\section*{Question: What should my solver return for arsenic going from polysilicon into silicon?}

I am testing a one-dimensional diffusion solver on a model of arsenic-doped polysilicon (material 1, $x<0$) against undoped crystalline silicon (material 2, $x>0$). The interface is fixed at $x=0$. The polysilicon starts at the uniform concentration $C_0=$ 0.1 nm$^{-3}$, and the silicon starts empty. I assume constant diffusivities $D_1=$ 100 nm$^2$/s and $D_2=$ 4 nm$^2$/s. I also assume that the two interface concentrations obey $C_{1i}=mC_{2i}$ with $m=$ 2. The anneal lasts 30 s.

My finite-volume grid has 30 cells on each side. They are 2 nm wide in the silicon and 10 nm wide in the polysilicon, which is the ratio $\sqrt{D_2}:\sqrt{D_1}$. When I double all cell widths and halve the number of cells, the interface concentration does not move. Does that mean that the grid is fine enough? And which closed formulas should the interface concentration and the transferred dose match?

\section*{Answer}

No. With your ratio of cell widths the interface concentration does not depend on the cell size, so it cannot measure resolution. The dose can. For two half-spaces the targets at every $t>0$ are
\begin{equation}
C_{1i}=\frac{C_0}{1+\frac{1}{m}\sqrt{D_2/D_1}},\qquad
Q(t)=\frac{2C_{1i}}{m}\sqrt{\frac{D_2t}{\pi}} ,
\label{target}
\end{equation}
where $Q$ is the number of atoms per unit area that have entered material 2. The premises are constant diffusivities, a fixed interface, no sources or traps, and segregation equilibrium at the interface for all $t>0$. Fluxes count as positive towards $+x$.

\subsection*{Problem 1: Fold the two materials together}

Measure distance from the interface by $y=|x|/\sqrt{D_j}$ in material $j$, and let $r=\sqrt{D_2/D_1}$. Show that
\begin{equation}
S(y,t)=C_1(y,t)+r\,C_2(y,t)
\end{equation}
keeps its initial value $C_0$ everywhere.

\textbf{Solution.} The scaling removes the diffusivities from the bulk equations:
\begin{equation}
\frac{\partial C_j}{\partial t}=\frac{\partial^2C_j}{\partial y^2},\qquad j=1,2 .
\label{heat}
\end{equation}
The sum $S$ therefore obeys the same equation. In material 1 we have $x=-y\sqrt{D_1}$, and in material 2 we have $x=y\sqrt{D_2}$. Fick's law $J=-D\,\partial C/\partial x$ becomes
\begin{equation}
J_1=\sqrt{D_1}\,\frac{\partial C_1}{\partial y},\qquad
J_2=-\sqrt{D_2}\,\frac{\partial C_2}{\partial y}.
\end{equation}
No atoms are stored at the interface, so $J_1=J_2$ at $y=0$. Division by $\sqrt{D_1}$ gives
\begin{equation}
\frac{\partial C_1}{\partial y}+r\frac{\partial C_2}{\partial y}
=\frac{\partial S}{\partial y}=0\quad\text{at }y=0 .
\end{equation}
The folded problem has a sealed end at $y=0$ and the uniform initial value $S=C_0$. Reflect $S-C_0$ evenly about $y=0$. The result is a bounded solution of the heat equation on the whole line with zero initial data. By the uniqueness theorem for bounded solutions it vanishes, and so $S=C_0$.

At $y=0$ this reads
\begin{equation}
C_{1i}(t)+r\,C_{2i}(t)=C_0 .
\label{line}
\end{equation}
The derivation did not use the segregation law. Equation \eqref{line} thus expresses conservation of atoms and diffusion in the two bulks, and it would survive a different interface law as long as the concentrations stay bounded.

\subsection*{Problem 2: Find the interface values and the profiles}

Add the condition $C_{1i}=mC_{2i}$. Find both interface concentrations and both profiles.

\textbf{Solution.} Insert the segregation law into \eqref{line}. Then $(m+r)C_{2i}=C_0$, and
\begin{equation}
C_{2i}=\frac{C_0}{m+r},\qquad
C_{1i}=\frac{mC_0}{m+r}=\frac{C_0}{1+r/m}.
\label{interface}
\end{equation}
Time has dropped out. The constancy of the interface values is a result here and was not put in as an ansatz.

Material 2 is now a half-space with zero initial concentration and a constant surface value. Try $u=\operatorname{erfc}\!\big(y/(2\sqrt t)\big)$. Its derivatives are
\begin{equation}
\frac{\partial u}{\partial y}=-\frac{e^{-y^2/4t}}{\sqrt{\pi t}},\qquad
\frac{\partial^2u}{\partial y^2}
=\frac{y\,e^{-y^2/4t}}{2\sqrt{\pi}\,t^{3/2}}
=\frac{\partial u}{\partial t}.
\end{equation}
So $u$ solves \eqref{heat}. It equals 1 at $y=0$, and for every $y>0$ it tends to 0 as $t\to0$. Hence $C_2=C_{2i}u$, and $C_1=C_0-rC_2$ at the same $y$. In the original coordinate,
\begin{equation}
\begin{aligned}
C_2(x,t)&=C_{2i}\operatorname{erfc}\frac{x}{2\sqrt{D_2t}},&x&>0,\\
C_1(x,t)&=C_0-(C_0-C_{1i})\operatorname{erfc}\frac{-x}{2\sqrt{D_1t}},&x&<0 .
\end{aligned}
\label{profiles}
\end{equation}
The second line uses $rC_{2i}=C_0-C_{1i}$ from \eqref{line}.

Equation \eqref{interface} also settles a question of sign. If $m+r<1$, then $C_{2i}>C_0$: the receiving side rises above the initial concentration of the source. In that case a computed value above $C_0$ in material 2 is not by itself a numerical overshoot, because by \eqref{profiles} the upper bound there is $C_{2i}$.

\subsection*{Problem 3: Count the transferred atoms}

Find the dose in material 2, confirm that material 1 has lost the same dose, and find how strongly the dose responds to each diffusivity.

\textbf{Solution.} With $x=2\sqrt{D_2t}\,\xi$ and $\int_0^\infty\operatorname{erfc}\xi\,d\xi=1/\sqrt\pi$,
\begin{equation}
Q=\int_0^\infty C_2\,dx=2C_{2i}\sqrt{\frac{D_2t}{\pi}} .
\label{dose}
\end{equation}
Since $C_{2i}=C_{1i}/m$, this is the dose in \eqref{target}. The loss from material 1 follows from \eqref{profiles} in the same way:
\begin{equation}
\int_{-\infty}^0(C_0-C_1)\,dx
=2(C_0-C_{1i})\sqrt{\frac{D_1t}{\pi}}
=2rC_{2i}\sqrt{\frac{D_1t}{\pi}}=Q,
\end{equation}
because $r\sqrt{D_1}=\sqrt{D_2}$.

Now eliminate $C_{2i}$ with \eqref{interface}:
\begin{equation}
Q=2\sqrt{\frac t\pi}\;\frac{C_0}{1/\sqrt{D_1}+m/\sqrt{D_2}} .
\label{series}
\end{equation}
The two materials act like resistances in series, and the segregation ratio multiplies the resistance of material 2. Logarithmic differentiation gives
\begin{equation}
\frac{\partial\ln Q}{\partial\ln D_1}=\frac{r}{2(m+r)},\qquad
\frac{\partial\ln Q}{\partial\ln D_2}=\frac{m}{2(m+r)} .
\label{sens}
\end{equation}
The two exponents add up to $1/2$. Their ratio $m/r$ tells which diffusivity a dose comparison tests more sharply.

\subsection*{Problem 4: Put the interface on a grid}

Let the cells next to the interface have widths $h_1,h_2$ and concentrations $C_{1,0},C_{2,0}$. Derive the flux between them. Then show that for $h_1/\sqrt{D_1}=h_2/\sqrt{D_2}=\eta$ the grid returns the interface values \eqref{interface} for every $\eta$.

\textbf{Solution.} Use a linear profile between each cell centre and the interface. The flux $F$ then satisfies
\begin{equation}
F=\frac{2D_1}{h_1}(C_{1,0}-C_{1i})=\frac{2D_2}{h_2}(C_{2i}-C_{2,0}).
\label{halfcells}
\end{equation}
Solve for the two interface values and insert them into $C_{1i}=mC_{2i}$:
\begin{equation}
F=\frac{C_{1,0}-m\,C_{2,0}}{h_1/(2D_1)+m\,h_2/(2D_2)} .
\label{flux}
\end{equation}
This has the series form of \eqref{series}.

Number the cells $k=0,1,2,\dots$ away from the interface on both sides. On the matched grid, exchange between neighbours inside either material has the rate $D_j/h_j^2=1/\eta^2$. The first cells obey
\begin{equation}
\begin{aligned}
\frac{dC_{1,0}}{dt}&=\frac{C_{1,1}-C_{1,0}}{\eta^2}-\frac F{h_1},\\
\frac{dC_{2,0}}{dt}&=\frac{C_{2,1}-C_{2,0}}{\eta^2}+\frac F{h_2}.
\end{aligned}
\end{equation}
Form $S_k=C_{1,k}+rC_{2,k}$. Since $r/h_2=1/h_1$, the interface flux cancels:
\begin{equation}
\frac{dS_0}{dt}=\frac{S_1-S_0}{\eta^2}.
\end{equation}
This is a sealed end, as in Problem 1. All $S_k$ start at $C_0$, so all differences vanish and every $S_k$ stays at $C_0$. The same holds on a finite grid with equally many cells on both sides and sealed outer faces. It also holds for forward Euler steps, because each step adds a multiple of differences that are zero.

The interface values that follow from \eqref{halfcells} satisfy
\begin{equation}
C_{1i}+rC_{2i}=S_0+F\left(-\frac{h_1}{2D_1}+\frac{r h_2}{2D_2}\right)=C_0 ,
\end{equation}
because both terms in the bracket have the size $\eta/(2\sqrt{D_1})$. Together with $C_{1i}=mC_{2i}$ this reproduces \eqref{interface}, whatever the cell size. That is what you saw when you doubled the cells.

The matching matters. Take equal widths $h_1=h_2$ instead and evaluate \eqref{flux} with the initial data $C_{1,0}=C_0$, $C_{2,0}=0$. The first interface value is then
\begin{equation}
C_{1i}^{\text{first}}=\frac{C_0}{1+r^2/m},
\label{equalcells}
\end{equation}
with $r^2$ in place of $r$. It differs from the target unless $r=1$, and no refinement with equal widths removes this initial difference.

\subsection*{Problem 5: Find the dose error of the grid}

Keep the matched grid, let it extend without end on both sides, and treat time as continuous. Find the dose $Q_h$ that the grid transfers.

\textbf{Solution.} By Problem 4 the silicon cells see a constant surface value. Write $C_{2,k}=C_{2i}u_k$ and $\tau=t/\eta^2=D_2t/h_2^2$. The half-cell flux in \eqref{halfcells} gives
\begin{equation}
\frac{du_0}{d\tau}=u_1-u_0+2(1-u_0).
\end{equation}
With a fictitious neighbour $u_{-1}=2-u_0$ this becomes $u_1-2u_0+u_{-1}$, the same equation as in the interior. Continue the reflection as $u_{-1-k}=2-u_k$. The result is diffusion on an infinite lattice that starts with 2 in every cell $k<0$ and 0 in every cell $k\ge0$.

A unit amount placed in one cell spreads as
\begin{equation}
p_n(\tau)=e^{-2\tau}I_n(2\tau),
\end{equation}
where $I_n$ is the modified Bessel function. The recurrence $2I_n'=I_{n-1}+I_{n+1}$ confirms $dp_n/d\tau=p_{n+1}-2p_n+p_{n-1}$, and $p_n(0)=\delta_{n0}$. Superposition gives $u_k=2\sum_{n>k}p_n$, and therefore $u_{-1}-u_0=2p_0$. This difference is the rate at which $\sum_{k\ge0}u_k$ grows. With $z=2\tau$,
\begin{equation}
Q_h=C_{2i}h_2\int_0^z e^{-s}I_0(s)\,ds
=C_{2i}h_2\,z\,e^{-z}\big[I_0(z)+I_1(z)\big].
\label{qh}
\end{equation}
Differentiation confirms the integral, because $I_0'=I_1$ and $I_1'=I_0-I_1/z$.

In the same variables \eqref{dose} reads $Q=C_{2i}h_2\sqrt{2z/\pi}$. The large-$z$ series
\begin{equation}
I_0\simeq\frac{e^z}{\sqrt{2\pi z}}\Big(1+\frac1{8z}\Big),\qquad
I_1\simeq\frac{e^z}{\sqrt{2\pi z}}\Big(1-\frac3{8z}\Big)
\end{equation}
then give
\begin{equation}
\frac{Q_h}{Q}=1-\frac1{8z}+O(z^{-2})
=1-\frac{h_2^2}{16D_2t}+O\!\left(\frac{h_2^4}{D_2^2t^2}\right).
\label{error}
\end{equation}
To leading order the grid transfers too little, and halving the cells divides the deficit by four. At fixed cell width the relative deficit falls as $1/t$.

\subsection*{Problem 6: Apply it to the polysilicon--silicon run}

Compute the targets for your model, the dose deficit of your two grids, and the cell width for a dose deficit of 0.1\%. Find also what a solver with an inverted segregation ratio would return.

\textbf{Solution.} Your assumed diffusivities give $r=$ 0.200. From \eqref{interface}, the polysilicon side of the interface sits at $C_{1i}=$ 0.09091 nm$^{-3}$ and the silicon side at $C_{2i}=$ 0.04545 nm$^{-3}$. After 30 s the silicon length $\sqrt{D_2t}$ is 11.0 nm, and \eqref{dose} gives
\begin{equation}
Q=\text{0.5619}\ \text{nm}^{-2}.
\end{equation}
These numbers belong to the model with its assumed $D_1$, $D_2$ and $m$.

For the two grids, \eqref{interface} and \eqref{qh} give:

\begin{tabular}{lll}
 & your grid & doubled cells\\
\hline
silicon cell (nm) & 2 & 4\\
polysilicon cell (nm) & 10 & 20\\
$C_{1i}$ (nm$^{-3}$) & 0.09091 & 0.09091\\
$Q_h$ (nm$^{-2}$) & 0.5607 & 0.5571\\
dose deficit (\%) & 0.209 & 0.844
\end{tabular}

The third row repeats itself, while the last row exposes the coarser grid. Equation \eqref{qh} assumed endless grids. To check it on your finite one, I solved the coupled rate equations of all 60 cells with sealed outer faces by a matrix exponential. The result is $C_{1i}=$ 0.09091 nm$^{-3}$ and a dose of 0.5607 nm$^{-2}$, in agreement with the column for your grid.

The relative dose deficit $1-Q_h/Q$ of endless matched grids is plotted against the silicon cell width $h_2$, with $D_2=$ 4 nm$^2$/s and $t=$ 30 s held fixed. At both of your cell widths the full result from \eqref{qh} lies close to the leading term $h_2^2/(16D_2t)$ of \eqref{error}. For much coarser cells it rises visibly above that term.

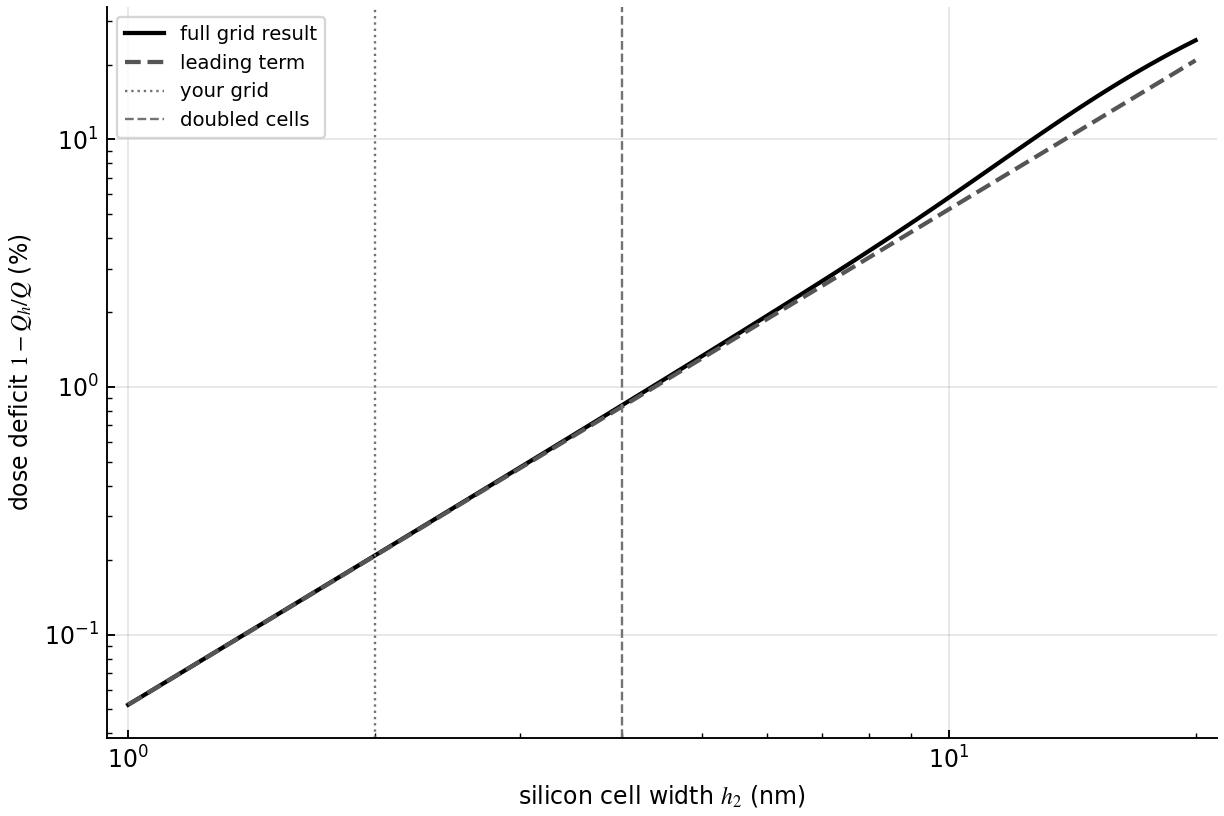

For a prescribed relative deficit $\varepsilon$, the leading term of \eqref{error} gives
\begin{equation}
h_2=4\sqrt{\varepsilon D_2t},\qquad h_1=h_2/r .
\end{equation}
With $\varepsilon=$ 0.1\% this means silicon cells of 1.39 nm and polysilicon cells of 6.93 nm.

Next, suppose the code applies $C_{2i}=mC_{1i}$ by mistake. Replacing $m$ by $1/m$ in \eqref{interface} gives
\begin{equation}
C_{1i}^{\text{inv}}=\frac{C_0}{1+mr},\qquad
\frac{Q^{\text{inv}}}{Q}=\frac{m(m+r)}{1+mr}.
\end{equation}
The interface value would be 0.07143 nm$^{-3}$, and the dose would be too large by a factor of 3.14. The interface concentration therefore does catch this coupling error, even on a coarse matched grid.

Equal cells on both sides also leave a signature. By \eqref{equalcells}, the first interface value would be 0.09804 nm$^{-3}$.

Finally, \eqref{sens} gives dose exponents of 0.0455 for $D_1$ and 0.455 for $D_2$. A small relative error in the silicon diffusivity thus changes the dose 10 times as much as the same relative error in the polysilicon diffusivity. So compare $C_{1i}$ with its target to test the coupling, and compare $Q$ with its target to test the resolution.